\section{Positive taps in an eight-path silicon nitride microwave filter}

\subsection*{Problem}

A microwave photonic filter has eight monochromatic optical carriers, numbered $k=0,\dots,7$, with wavelengths
\begin{equation}
\lambda_k=\lambda_0+k\,\Delta\lambda ,\qquad \lambda_0=1550\ \mathrm{nm},\qquad \Delta\lambda=2\ \mathrm{nm}.
\end{equation}
One chirp-free modulator impresses the same microwave signal on the intensity of all carriers, with the same modulation depth $m>0$. A wavelength demultiplexer sends carrier $k$ into its own silicon nitride delay line, whose group delay exceeds that of line $0$ by $kT$, with $T=100$ ps. The eight outputs are combined on one photodiode.

The data of the model are as follows.
\begin{itemize}
\item Each carrier would deliver a mean power $P_0=0.1$ mW to the photodiode if its line had the length of line $0$.
\item The photodiode has an assumed responsivity $\mathcal R=0.8$ A/W. The receiver responds uniformly up to $B=35$ GHz and not at all above.
\item The delay lines have an assumed group index $n_g=2.0$ and an assumed propagation loss $\alpha=0.2$ dB/cm, both equal for all carriers. Dispersion within each modulated carrier is set to zero in these lines.
\end{itemize}

The filter is meant to pass a band around $f_0=1/(2T)$ and to hold the response to slow modulation, $f\to0$, at least 20 dB below the response at $f_0$.

\begin{enumerate}
\item[(a)] Derive the transfer function $H(f)$ and show that $|H(f)|\le H(0)$. Find the frequencies at which equality holds.
\item[(b)] Calculate the tap weights, $H(0)$, and the response at the frequencies $j/(8T)$ for $j=0,\dots,4$.
\item[(c)] Decide whether any redistribution of the optical powers meets the specification.
\item[(d)] The lines with odd $k$ are now led to a second, identical photodiode, whose current is subtracted from that of the first. Calculate the rejection of slow modulation and the half-power band around $f_0$.
\item[(e)] The demultiplexer and the delay lines are replaced by a single dispersive fibre of length $L=0.5$ km with an assumed constant dispersion parameter $D=-100$ ps/(nm km). All carriers again reach one photodiode, each with mean power $P_0$. Find the period of the tap sum and the heights of the repeated passbands within the receiver band.
\end{enumerate}

\emph{Conventions.} The modulating signal is $\cos(2\pi ft)$, the real part of $e^{i2\pi ft}$. The transfer function $H(f)$ is the complex amplitude of the photocurrent at $f$ divided by $m$, so it has the unit of a current. A delay common to all carriers is dropped. Everything is worked to first order in $m$. Current ratios are stated in decibels as $20\log_{10}$ of the amplitude ratio, which is the ratio of electrical powers in a fixed load.

\subsection*{Solution}

\paragraph{(a) Transfer function and bound.}
The photodiode current is proportional to the squared magnitude of the total field. Besides the eight separate intensities, this square contains cross terms between carriers $k$ and $l$. To first order in $m$ they oscillate at $|\nu_k-\nu_l|$ and at $|\nu_k-\nu_l|\pm f$, where $\nu_k=c/\lambda_k$. The smallest carrier separation is that of the two longest wavelengths,
\begin{equation}
\delta\nu=\frac{c}{\lambda_6}-\frac{c}{\lambda_7}=245\ \mathrm{GHz}.
\end{equation}
For $f\le B$ every cross term therefore lies at or above $\delta\nu-B=210$ GHz. This exceeds $B$, so the receiver suppresses all cross terms and the intensities add.

Let $p_k\ge0$ be the mean power that carrier $k$ delivers to the photodiode. The detected current is
\begin{equation}
I(t)=\sum_{k=0}^{7}\mathcal R\,p_k\left\{1+m\cos[2\pi f(t-kT)]\right\}.
\label{eq:current}
\end{equation}
The amplitude at $f$, divided by $m$, is
\begin{equation}
H(f)=\sum_{k=0}^{7}a_k\,e^{-i2\pi fkT},\qquad a_k=\mathcal R\,p_k\ge 0 .
\label{eq:H}
\end{equation}
Two premises fix the sign of the taps: a mean power is not negative, and all carriers share one positive $m$. If carrier $k$ had its own depth $m_k$, its tap would be $\mathcal R p_k m_k/m$, and a modulator slope of opposite sign would make it negative.

To compare $|H(f)|$ with $H(0)=\sum_k a_k$, write both squares as double sums:
\begin{align}
|H(f)|^2&=\sum_k a_k^2+2\sum_{k<l}a_ka_l\cos[2\pi f(l-k)T],
\label{eq:square}\\
H(0)^2&=\sum_k a_k^2+2\sum_{k<l}a_ka_l .
\end{align}
With $1-\cos x=2\sin^2(x/2)$ the difference is
\begin{equation}
H(0)^2-|H(f)|^2=4\sum_{k<l}a_ka_l\sin^2[\pi f(l-k)T]\ \ge 0 .
\label{eq:deficit}
\end{equation}
Each term is non-negative because the taps are, and this proves
\begin{equation}
|H(f)|\le H(0).
\label{eq:bound}
\end{equation}
Equality requires every term of (\ref{eq:deficit}) to vanish. If two neighbouring taps are non-zero, their term vanishes only for integer $fT$, and at integer $fT$ all other terms vanish too. The full response is then reached at $f=0,\ 1/T,\ 2/T,\dots$, with the period $1/T=10$ GHz.

Equation (\ref{eq:current}) also gives the mean photocurrent, $\sum_k a_k=H(0)$. The bound thus says that the microwave current amplitude $m|H(f)|$ cannot exceed $m$ times the mean photocurrent.

\paragraph{(b) Taps and response of the lossy filter.}
A delay step $T$ requires the extra length
\begin{equation}
\Delta\ell=\frac{cT}{n_g}=1.50\ \mathrm{cm}.
\end{equation}
The loss per step is $\alpha\,\Delta\ell=0.300$ dB of optical power. Each tap is therefore smaller than the preceding one by the factor
\begin{equation}
r=10^{-\alpha\Delta\ell/(10\,\mathrm{dB})}=0.9333,
\end{equation}
and $a_k=a_0r^k$ with
\begin{equation}
a_0=\mathcal R P_0=0.0800\ \mathrm{mA},\qquad a_7=a_0r^7=0.0493\ \mathrm{mA}.
\end{equation}
The sum (\ref{eq:H}) is now geometric. With $\varphi=2\pi fT$,
\begin{equation}
H(f)=a_0\,\frac{1-r^8e^{-i8\varphi}}{1-re^{-i\varphi}},
\qquad
|H(f)|^2=a_0^2\,\frac{1-2r^8\cos8\varphi+r^{16}}{1-2r\cos\varphi+r^2}.
\label{eq:geom}
\end{equation}
At zero frequency
\begin{equation}
H(0)=a_0\,\frac{1-r^8}{1-r}=0.509\ \mathrm{mA}.
\end{equation}
At $f=j/(8T)$ the angle $8\varphi=2\pi j$ is a multiple of $2\pi$, so the numerator of $H$ is $1-r^8$ and
\begin{equation}
\frac{|H(j/8T)|}{H(0)}=\frac{1-r}{\sqrt{1-2r\cos(\pi j/4)+r^2}} .
\label{eq:grid}
\end{equation}
The values are
\begin{center}
\begin{tabular}{cccc}
$j$ & $f$ (GHz) & $|H(f)|/H(0)$ & level (dB)\\ \hline
0 & 0 & 1 & 0\\
1 & 1.25 & 0.0898 & -20.9\\
2 & 2.50 & 0.0488 & -26.2\\
3 & 3.75 & 0.0373 & -28.6\\
4 & 5 & 0.0345 & -29.2
\end{tabular}
\end{center}
For equal taps, $r\to1$, the rows $j=1,\dots,4$ would be zeros of the response. The loss makes the taps unequal and fills these zeros.

\paragraph{(c) The specification with one photodiode.}
The wanted frequency is $f_0=1/(2T)=5$ GHz, the last row of the table. There the response lies 29.2 dB below the response to slow modulation, whereas the specification asks for the reverse order with a margin of 20 dB.

A redistribution of powers changes the $a_k$ but leaves them non-negative, so (\ref{eq:bound}) applies to every choice. The rejection obeys
\begin{equation}
20\log_{10}\frac{|H(f_0)|}{H(0)}\le 0\ \mathrm{dB}.
\end{equation}
The limit of 0 dB can be reached. If the lines with odd $k$ are blocked, then $e^{-i2\pi f_0kT}=(-1)^k=1$ for every remaining tap, and $|H(f_0)|=H(0)$. The remaining lines have the spacing $2T$, and $f_0$ is their first repeated passband. The passband at zero frequency stays equally high, so no set of powers meets the specification.

\paragraph{(d) Two photodiodes with subtracted currents.}
The cross terms are suppressed on each photodiode by the argument of part (a). Subtraction gives the odd taps a negative sign:
\begin{equation}
H_{\mathrm b}(f)=\sum_{k=0}^{7}(-1)^ka_k\,e^{-i2\pi fkT}.
\end{equation}
Since $(-1)^k=e^{i\pi k}$, the sign can be absorbed into the frequency,
\begin{equation}
H_{\mathrm b}(f)=H\!\left(f-\frac{1}{2T}\right).
\label{eq:shift}
\end{equation}
The whole response is shifted by half a period. At $f_0$ it takes the value $H(0)=0.509$ mA found above, and at zero frequency it is
\begin{equation}
H_{\mathrm b}(0)=a_0\,\frac{1-r^8}{1+r}=0.0176\ \mathrm{mA}.
\end{equation}
The rejection of slow modulation is
\begin{equation}
20\log_{10}\frac{H_{\mathrm b}(f_0)}{H_{\mathrm b}(0)}
=20\log_{10}\frac{1+r}{1-r}=29.2\ \mathrm{dB},
\label{eq:rej}
\end{equation}
which meets the specification of 20 dB. The factor $1-r^8$ has cancelled, so the loss per step alone sets this rejection.

The response relative to $H(0)$, as an amplitude ratio, is plotted from zero frequency to $f_0$ for one photodiode and for the subtracted currents, with $T=100$ ps and a loss of 0.300 dB per step. With one photodiode the maximum lies at $f=0$, whereas subtraction moves it to $f_0$. At $f=0$ the subtracted response lies below the marked limit of 0.1, which corresponds to the specified 20 dB.

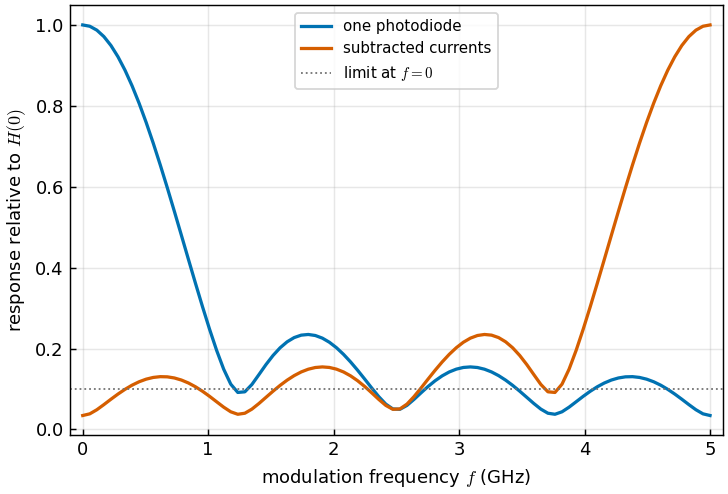

For the band edges, let $f=f_0+\delta$. By (\ref{eq:shift}) and (\ref{eq:square}), $|H_{\mathrm b}|^2$ is a constant plus positive multiples of $\cos[2\pi(l-k)\delta T]$ with $l-k\le7$. For $0<\delta<1/(14T)$ all these arguments lie between $0$ and $\pi$, where the cosine falls, so the response falls steadily. At $\delta=1/(14T)$ equation (\ref{eq:geom}) gives $|H_{\mathrm b}|^2/H(0)^2=0.309$, which is below one half. The half-power point in this interval is therefore unique. It solves
\begin{equation}
\left(\frac{1-r}{1-r^8}\right)^{2}
\frac{1-2r^8\cos(16\pi u)+r^{16}}{1-2r\cos(2\pi u)+r^2}=\frac12,
\qquad u=\delta\,T,
\end{equation}
and numerical solution gives $u=0.05628$, or $\delta=0.563$ GHz. The response is even in $\delta$, so the half-power band extends from 4.44 GHz to 5.56 GHz and is 1.13 GHz wide. Even at its edges the response lies 26.2 dB above that to slow modulation.

\paragraph{(e) Taps made by dispersion.}
The dispersion parameter is the derivative of the group delay per length with respect to wavelength. For constant $D$ the delay of carrier $k$ is
\begin{equation}
\tau_k=\tau_0+DL(\lambda_k-\lambda_0)=\tau_0+k\,DL\,\Delta\lambda .
\end{equation}
Here $D<0$, so longer wavelengths arrive earlier. Reversing the order of the delays turns the tap sum into its complex conjugate and leaves its magnitude unchanged. The tap spacing is
\begin{equation}
T_D=|D|L\,\Delta\lambda=100\ \mathrm{ps},
\end{equation}
equal to the spacing $T$ of the delay lines. The tap sum repeats with the period
\begin{equation}
\frac{1}{T_D}=\frac{1}{|D|L\,\Delta\lambda}=10\ \mathrm{GHz}.
\label{eq:period}
\end{equation}

The fibre also acts on the sidebands of each carrier. Expand the propagation phase to second order in $\Omega=2\pi f$ about carrier $k$, with $\beta_2$ the second derivative of the propagation constant with respect to angular frequency. Both sidebands acquire the extra phase $-\theta_k$, with $\theta_k=\tfrac12\beta_2L\Omega^2$. Apart from a common phase factor, the field is
\begin{equation}
E_k\propto 1+\frac m2\,e^{-i\theta_k}\cos[\Omega(t-\tau_k)] ,
\end{equation}
and its squared magnitude to first order in $m$ is
\begin{equation}
|E_k|^2\propto 1+m\cos\theta_k\,\cos[\Omega(t-\tau_k)] .
\end{equation}
From $\omega=2\pi c/\lambda$ follows $D=-2\pi c\,\beta_2/\lambda^2$, and hence
\begin{equation}
\theta_k=-\frac{\pi\lambda_k^2DLf^2}{c}.
\end{equation}
With equal powers $P_0$ the transfer function is, up to the common delay,
\begin{equation}
H_D(f)=\mathcal RP_0\sum_{k=0}^{7}\cos\theta_k(f)\;e^{-i2\pi fk\,DL\Delta\lambda}.
\end{equation}
The bound survives, since $|H_D(f)|\le\mathcal RP_0\sum_k|\cos\theta_k|\le8\mathcal RP_0=H_D(0)$. The exponentials have the period (\ref{eq:period}), but the factors $\cos\theta_k$ do not. At $f=q/T_D$ with integer $q$ all exponentials equal one, and
\begin{equation}
\frac{H_D(q/T_D)}{H_D(0)}=\frac18\sum_{k=0}^{7}\cos\theta_k(q/T_D).
\end{equation}
Three repeated passbands lie below $B=35$ GHz:
\begin{center}
\begin{tabular}{cccc}
$q$ & $f$ (GHz) & $H_D(f)/H_D(0)$ & level (dB)\\ \hline
1 & 10 & 0.992 & −0.070\\
2 & 20 & 0.874 & −1.17\\
3 & 30 & 0.415 & −7.65
\end{tabular}
\end{center}
The passband positions repeat every $1/(|D|L\,\Delta\lambda)$, while the heights at these three positions decrease with $q$. Here too, slow modulation passes at least as strongly as any microwave band.